Quasispin ranks of e₂, e₃ and the spin-orbit operator in the f shell

Conventions

The shell has l = 3 and holds N electrons in 14 spin-orbitals μ = (m, m_s) that share one radial function. The Hamiltonian is the Coulomb repulsion H_C plus the spin-orbit operator H_so = ζ Σ_i l(i)·s(i), both taken within the single configuration fᴺ. Angular momenta are in units of ħ, coupling coefficients have Condon–Shortley phases, and energies are quoted as wavenumbers.

The unit tensor u⁽ᵏ⁾, with k = 0, …, 6, acts on the orbital of one electron. Its elements are given by a 3j symbol:

⟨m|u⁽ᵏ⁾_q|m′⟩ = (−1)^(3−m) (3 k 3; −m q m′).

Its sum over the electrons is U⁽ᵏ⁾. For one electron, u⁽ᵏ⁾·u⁽ᵏ⁾ = 1/7 and l = √84 u⁽¹⁾. For two electrons with total orbital angular momentum L, the scalar product p_k = u⁽ᵏ⁾(1)·u⁽ᵏ⁾(2) has the eigenvalue

p_k = (−1)^L {3 3 L; 3 3 k},   (1)

where the braces denote a 6j symbol.

By the multipole expansion, the repulsion of two f electrons is a linear combination of 1, p₂, p₄ and p₆. Racah's basis for these combinations is

ε₀ = 1,
ε₁ = 9/7 + 2(5p₂ + 9p₄ + 13p₆),
ε₂ = 130(11p₂ − 18p₄ + 7p₆),
ε₃ = 2(55p₂ + 36p₄ − 91p₆).

Summing each over all electron pairs gives e₀, e₁, e₂ and e₃, and

H_C = E⁰e₀ + E¹e₁ + E²e₂ + E³e₃.

The coefficients E⁰, …, E³ are radial parameters whose superscripts are labels. We also define

Ω = 33(U⁽¹⁾·U⁽¹⁾ − U⁽⁵⁾·U⁽⁵⁾).

Its one-electron terms cancel, so Ω is the sum over pairs of ω = 66(p₁ − p₅).

Problem 1. Quasispin and seniority

With a† and a the fermion creation and annihilation operators, define

Q₊ = Σ_m (−1)^m a†(m↑) a†(−m↓),  Q₋ = (Q₊)†,  Q_z = (N − 7)/2.

Show that these form an angular momentum, and classify the states of the shell by it.

Solution. Divide the spin-orbitals into seven slots (m↑, −m↓). Each term of Q₊ acts on one slot: it turns the empty slot into the full one and annihilates the other three states. The empty and full states therefore form a spin 1/2 with projections −1/2 and +1/2, and each singly occupied state has spin 0. Terms from different slots commute, since each contains two fermion operators. Their sum is an angular momentum, the quasispin, with quantum number Q and projection

M = (N − 7)/2.

The pair created by Q₊ is a ¹S pair, so the quasispin commutes with the total spin S and with L.

The states fall into ladders along which N rises in steps of 2. The electron number at the foot of a ladder, where Q₋ gives zero, is the seniority v. At the foot M = −Q, so

Q = (7 − v)/2.

We write the states as |α Q M⟩. The label α contains S, L, their projections and any further quantum number, and Q₊ carries it unchanged up the ladder.

Problem 2. What a rank implies

An operator that conserves N has quasispin rank K if it is the projection-0 member of a set of operators that transform, under commutation with the quasispin, as an angular momentum K. Find the dependence of its matrix elements on N for K = 0, 1 and 2.

Solution. By the Wigner–Eckart theorem, the element between |α Q M⟩ and |α′ Q′ M⟩ is the Clebsch–Gordan coefficient ⟨Q M, K 0|Q′ M⟩ times a factor independent of M. The triangle rule gives |Q − Q′| = |v − v′|/2 ≤ K.

For K = 0 the operator is diagonal in v, and its elements are the same all along a ladder.

For Q′ = Q, the coefficient is proportional to M when K = 1 and to 3M² − Q(Q + 1) when K = 2. Dividing by the value at M = −Q gives the seniority-diagonal elements in fᴺ relative to those at N = v:

K = 1:  r₁ = −M/Q = (7 − N)/(7 − v),  for v ≤ 6;   (2)

K = 2:  r₂ = [3M² − Q(Q + 1)]/[Q(2Q − 1)],  for v ≤ 5.   (3)

For the remaining seniorities K > 2Q, and the seniority-diagonal elements vanish by the triangle rule.

Problem 3. One-body operators

Let w(κk) be u⁽ᵏ⁾ for κ = 0 and the product s u⁽ᵏ⁾ for κ = 1, and let W(κk) be its sum over the electrons. Call such a tensor odd or even according to the parity of κ + k. Show that odd tensors have quasispin rank 0 and that traceless even tensors have quasispin rank 1.

Solution. We use a fact from angular momentum theory. An operator that raises M by K and commutes with Q₊ is the top member of a set of rank K, and K commutators with Q₋ lead from it to the projection-0 member.

Write Q₊ = ½ Σ g_μν a†_μ a†_ν. The matrix g is real, antisymmetric and orthogonal, with the entry (−1)^m in row m↑ and column −m↓. Define b_μ = Σ_ν g_μν a_ν. The fermion anticommutation rules give

[Q₋, a†_μ] = b_μ,  [Q₊, b_μ] = a†_μ,  [Q₊, a†_μ] = [Q₋, b_μ] = 0,

b_μ a†_ν + a†_ν b_μ = g_μν.   (4)

A one-electron matrix x defines the operator

X = Σ x_μν a†_μ a_ν = Σ φ_μν a†_μ b_ν,  with φ = x gᵀ,

where ᵀ denotes the transpose. The map x → g xᵀ gᵀ reverses the order of products and sends s to −s and l to −l. Each component of w(κk) is a symmetrised polynomial of degree κ in s and degree k in l, so the map multiplies it by (−1)^(κ+k). Since φᵀ = g xᵀ = −(g xᵀ gᵀ)gᵀ, the matrix φ is symmetric for odd tensors and antisymmetric for even ones.

By (4),

A = [Q₊, X] = Σ φ_μν a†_μ a†_ν.

For an odd tensor A vanishes, because the creation operators anticommute. Then X commutes with Q₊ and has rank 0.

For an even tensor, A raises N by 2 and commutes with Q₊, so it is the top member of a set of rank 1. Lowering it gives

[Q₋, A] = Σ φ_μν (b_μ a†_ν + a†_μ b_ν) = 2X + Σ φ_μν g_μν = 2X − tr x.

If x is traceless, X is therefore the projection-0 member and has rank 1. Every even tensor except w(00) is traceless.

Problem 4. The spin-orbit operator

Find the quasispin rank of H_so, its labels in the chain Sp(14) ⊃ SO(7) ⊃ G₂, with the spin group split off at the first step, and its dependence on N.

Solution. The product l·s is a combination of components of w(11), which is even and traceless. Hence H_so has quasispin rank 1.

The odd tensors satisfy x g + g xᵀ = 0, the defining condition of the Lie algebra of Sp(14). They correspond to the 105 independent symmetric matrices φ. They commute with Q₋, so a† and b transform alike under this group, and φ transforms as a tensor with two indices. The traceless even tensors correspond to antisymmetric φ whose contraction with g vanishes. These span the irreducible representation ⟨1²⟩ of dimension 91 − 1 = 90.

The 21 components of U⁽¹⁾, U⁽³⁾ and U⁽⁵⁾ generate SO(7). The 14 components of U⁽¹⁾ and U⁽⁵⁾ generate its subgroup G₂. They close under commutation because the coefficient of U⁽³⁾ in a commutator of two components of U⁽⁵⁾ contains {5 5 3; 3 3 3}, which is zero.

Both groups act on the orbital factor u⁽¹⁾ of w(11), and this factor is itself a generator of both. It thus belongs to their adjoint representations, which in Racah's labelling are (110) and (11). Altogether,

W(11) belongs to ⟨1²⟩(110)(11), with quasispin rank 1.

The seniority-diagonal elements of H_so/ζ scale by (2). The quasispin arguments of Problems 1 to 3 hold for any l with 2l + 1 slots in place of seven, so in general

r₁ = (2l + 1 − N)/(2l + 1 − v).   (5)

At half filling, N = 2l + 1, all seniority-diagonal elements vanish: by (5) when v < N, and by the triangle rule when v = N. The nonzero elements of H_so in a half-filled shell therefore connect seniorities that differ by 2.

Problem 5. The pair operators

Tabulate ε₁, ε₂, ε₃ and ω for two electrons and find the relations among them.

Solution. Exchange of the electrons multiplies the orbital state by (−1)^L. The Pauli principle thus allows singlets with even L and triplets with odd L. Inserting (1) into the definitions gives:

L | allowed term | ε₁ | ε₂ | ε₃ | ω
0 | ¹S | 9 | 0 | 0 | 0
1 | ³P | 0 | 0 | 33 | -11
2 | ¹D | 2 | 286 | -11 | -11
3 | ³F | 0 | 0 | 0 | 0
4 | ¹G | 2 | -260 | -4 | -4
5 | ³H | 0 | 0 | -9 | 3
6 | ¹I | 2 | 70 | 7 | 7

The table shows that

ε₂ = 0 for odd L,   (6)

ε₃ = ω for even L,  ε₃ = −3ω for odd L.   (7)

A many-electron state is antisymmetric in every pair. Two pair operators that agree on the allowed terms therefore give the same operator in every fᴺ. We may thus rewrite a pair operator with the help of s(1)·s(2), which is −3/4 on singlets and 1/4 on triplets.

Problem 6. The ranks of Ω and e₂

Show that both have quasispin rank 0.

Solution. The tensors U⁽¹⁾ and U⁽⁵⁾ are odd, so they commute with the quasispin by Problem 3. So does Ω, which is a sum of their products.

For e₂, consider the pair operator

y = −(4/3) s(1)·s(2) ε₂.

On singlets it equals ε₂. On the allowed triplets both y and ε₂ vanish, by (6). Hence e₂ is the sum of y over pairs.

In Hermitian components, y has the form Σ_t c_t x_t(1) x_t(2) with numerical coefficients c_t. The matrices x_t are components of w(12), w(14) and w(16), all of which are odd. With X_t the sum of x_t over the electrons,

e₂ = ½ Σ_t c_t X_t² − ½ Σ_i Σ_t c_t x_t(i)².

The one-electron term follows from s·s = 3/4 and u⁽ᵏ⁾·u⁽ᵏ⁾ = 1/7:

Σ_t c_t x_t² = −(4/3)(3/4) × 130 × (11 − 18 + 7)/7 = 0.

What remains is built from operators that commute with the quasispin. Thus e₂ and Ω have rank 0: both are diagonal in v, with elements independent of N.

Problem 7. The rank of e₃ + Ω

Show that e₃ + Ω has quasispin rank 2, and obtain the dependence of e₃ on N.

Solution. This time take

y = ε₃/2 − 2ω s(1)·s(2).

By (7), its values on the four kinds of two-electron state are:

singlet, even L (allowed): ω/2 + 3ω/2 = 2ω = ε₃ + ω;
triplet, odd L (allowed): −3ω/2 − ω/2 = −2ω = ε₃ + ω;
triplet, even L (forbidden): ω/2 − ω/2 = 0;
singlet, odd L (forbidden): −3ω/2 + 3ω/2 = 0.

The first two lines show that the sum of y over pairs is e₃ + Ω. The last two show that y vanishes on states symmetric under the exchange P of the electrons, so Py = −y.

In the expansion y = Σ_t c_t x_t(1) x_t(2), the matrices x_t are now components of w(02), w(04), w(06), w(11) and w(15). All are even and traceless. In terms of their matrices φᵗ,

e₃ + Ω = ½ Σ T_μνρσ a†_μ a†_ρ b_σ b_ν,  T_μνρσ = Σ_t c_t φᵗ_μν φᵗ_ρσ.

The tensor T is antisymmetric in μ, ν and in ρ, σ, because the x_t are even. It is antisymmetric in μ, ρ because Py = −y. These three transpositions generate all permutations of four indices, so T is totally antisymmetric.

The contraction of T with g over μ, ν vanishes because the x_t are traceless. By total antisymmetry, the contraction over any other two indices vanishes too. The anticommutator in (4) therefore drops out of sums weighted by T, and within them a† and b may be treated as anticommuting.

Now define

Z = Σ T_μνρσ a†_μ a†_ρ a†_σ a†_ν.

It raises N by 4 and commutes with Q₊, so it is the top member of a set of rank 2. Two commutators with Q₋ replace two of the four a† by b, in 12 ordered ways. Moving the two b to the right gives a sign that is cancelled by relabelling the indices of T. Each of the 12 terms thus equals 2(e₃ + Ω), and

[Q₋, [Q₋, Z]] = 24(e₃ + Ω).

Hence e₃ + Ω has quasispin rank 2. Combining (3) with Problem 6, the elements between states of the same seniority v ≤ 5 obey

⟨e₃⟩_N = r₂ ⟨e₃ + Ω⟩_v − ⟨Ω⟩_v,   (8)

where the subscript gives the electron number. For v = 6 and v = 7 the seniority-diagonal elements of e₃ + Ω vanish, and those of e₃ equal those of −Ω.

Problem 8. The ⁴I ladder

Find the diagonal elements of e₂, e₃ and H_so along the ladder whose foot is the ⁴I term of f³.

Solution. The determinant with m = 3, 2, 1 and all spins up has M_S = 3/2 and M_L = 6. No other determinant of f³ with this M_S reaches M_L = 6, so it belongs to a ⁴I term that occurs once. It has no full slot, so Q₋ annihilates it: v = 3 and Q = 2.

Its three electron pairs are triplets. The pairs (3, 2) and (3, 1) have M_L = 5 and 4 and are pure ³H. Lowering the determinant |3, 1⟩ gives √6 |2, 1⟩ + √12 |3, 0⟩, so the pair (2, 1) is ³H with weight 1/3 and ³F with weight 2/3. Since the ³F entries of the table in Problem 5 vanish, each operator has 7/3 times its ³H value:

e₂ = 0,  Ω = 7,  e₃ = -21,  e₃ + Ω = -14.

Within one term, the Wigner–Eckart theorem in spin and orbital space allows H_so to be replaced by λ L·S, with a term constant λ. In our determinant H_so has the expectation value ζ(3 + 2 + 1)/2 = 3ζ, and L·S has the expectation value 6 × 3/2 = 9. Thus λ = ζ/3 at N = 3.

Along the ladder e₂ and Ω keep their values. Equations (2), (3) and (8) give the rest:

N | M | r₁ | λ/ζ | r₂ | e₃
3 | −2 | 1 | 1/3 | 1 | -21
5 | −1 | 1/2 | 1/6 | −1/2 | 0
7 | 0 | 0 | 0 | −1 | 7
9 | 1 | −1/2 | −1/6 | −1/2 | 0
11 | 2 | −1 | −1/3 | 1 | -21

Counting confirms the column λ/ζ. After n = (N − 3)/2 applications of Q₊, each of the four initially empty slots m = 0, −1, −2, −3 is full with probability n/4. A full slot adds m to the sum of m m_s over the electrons. That sum has the mean 3 − 6n/4 = 3(7 − N)/4, and division by 9 gives λ/ζ = (7 − N)/12, which is r₁/3.

The straight line of the rank-1 operator H_so/ζ changes sign at half filling, while the parabola of the rank-2 operator e₃ + Ω is symmetric about it. The figure shows the diagonal elements along the ⁴I ladder (v = 3), each divided by its value at N = 3; only odd N correspond to states. The curve for e₃ is also symmetric, but its constant rank-0 part −Ω makes it shallower, with zeros at N = 5 and N = 9.

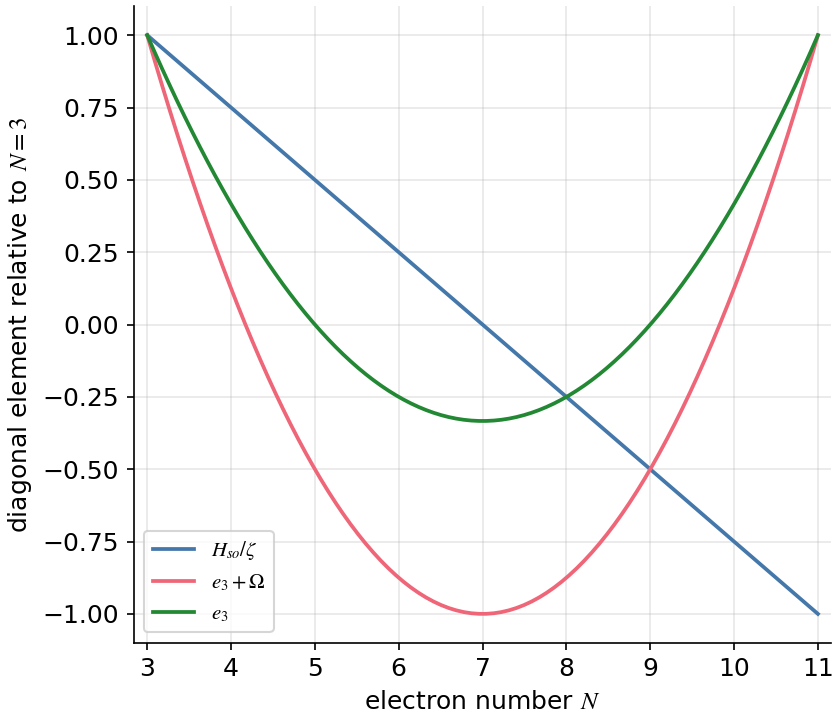

Problem 9. Mirror configurations

For N < 7, compare the full Hamiltonian matrices of N and 14 − N electrons at equal radial parameters.

Solution. The two configurations contain the same ladders, at projections M and −M. The Clebsch–Gordan coefficients obey

⟨Q −M, K 0|Q′ −M⟩ = (−1)^(Q−Q′+K) ⟨Q M, K 0|Q′ M⟩.

Multiplying each state of the fuller configuration by (−1)^((N−v)/2) removes the factor (−1)^(Q−Q′). The whole matrix of an operator of rank K, including its elements between different seniorities, is then multiplied by (−1)^K on going from N to 14 − N. So e₂, Ω and e₃ + Ω keep their matrices, and H_so changes sign.

It remains to treat e₀ = N(N − 1)/2 and e₁. The two-body operator Q₊Q₋ has the eigenvalue Q(Q + 1) − M(M − 1), which is 7 on the ¹S term of f² and 0 on its other terms. The pair operator 1/2 − 2[s(1)·s(2)] is 2 on singlets and 0 on triplets, and its sum over pairs is N(N + 2)/4 − S(S + 1). Together they reproduce the column ε₁ of Problem 5, so

e₁ = N(N + 2)/4 − S(S + 1) + Q(Q + 1) − M(M − 1)
 = 9(N − v)/2 + v(v + 2)/4 − S(S + 1).

From N to 14 − N, e₀ grows by 13(7 − N) and e₁ by 9(7 − N) for every state. Therefore

H(14 − N; ζ) = H(N; −ζ) + (7 − N)(13E⁰ + 9E¹).   (9)

This holds for any ratio of ζ to the Coulomb parameters.

Problem 10. Nd³⁺ and Er³⁺

Model Nd³⁺ as 4f³ and Er³⁺ as 4f¹¹ outside closed shells. Each f electron moves in a central potential energy V(r) that increases outward. Take the assumed model values ζ = 900 cm⁻¹ for Nd³⁺ and ζ = 2400 cm⁻¹ for Er³⁺. Find the ⁴I levels to first order in ζ, taking the term to be nondegenerate with the other terms, and identify the quantity that reverses its sign.

Solution. The one-electron constant is

ζ = ½ [ħ/(mₑc)]² ⟨r⁻¹ dV/dr⟩,

where mₑ is the electron mass and c the speed of light. Because dV/dr > 0, it is positive for both ions.

The two ⁴I terms are the ends M = −2 and M = +2 of the ladder of Problem 8. Each occurs once in its configuration and is therefore an eigenspace of H_C. In both, e₂ = 0 and e₃ = -21, since these operators contain the even ranks 0 and 2. The spin-orbit operator has rank 1, with r₁ = 1 for N = 3 and r₁ = −1 for N = 11:

Nd³⁺:  λ = +ζ/3 = 300 cm⁻¹,
Er³⁺:  λ = −ζ/3 = -800 cm⁻¹.

Measured from the Coulomb energy of the term, the level of total angular momentum J lies at

E(J) = (λ/2)[J(J + 1) − L(L + 1) − S(S + 1)],  with L = 6 and S = 3/2.

For the two model ions this gives, in cm⁻¹:

J | E(J), Nd³⁺ | E(J), Er³⁺
9/2 | -3150 | 8400
11/2 | -1500 | 4000
13/2 | 450 | -1200
15/2 | 2700 | -7200

The lowest level of the multiplet is J = 9/2 for Nd³⁺ and J = 15/2 for Er³⁺. Its total width is 13ζ/2, which is 5850 cm⁻¹ and 15600 cm⁻¹ respectively. The widths depend on the assumed values of ζ, while the inversion follows for any positive values.

The quantity that reverses between the two ions is the term constant λ, through the factor r₁ = −M/Q of a rank-1 operator. By (9), the reversal extends to the whole configuration and to all orders in ζ: apart from a common shift, the levels of 4f¹¹ are the eigenvalues of the 4f³ matrix evaluated with the Coulomb parameters of Er³⁺ and with its positive ζ replaced by −ζ.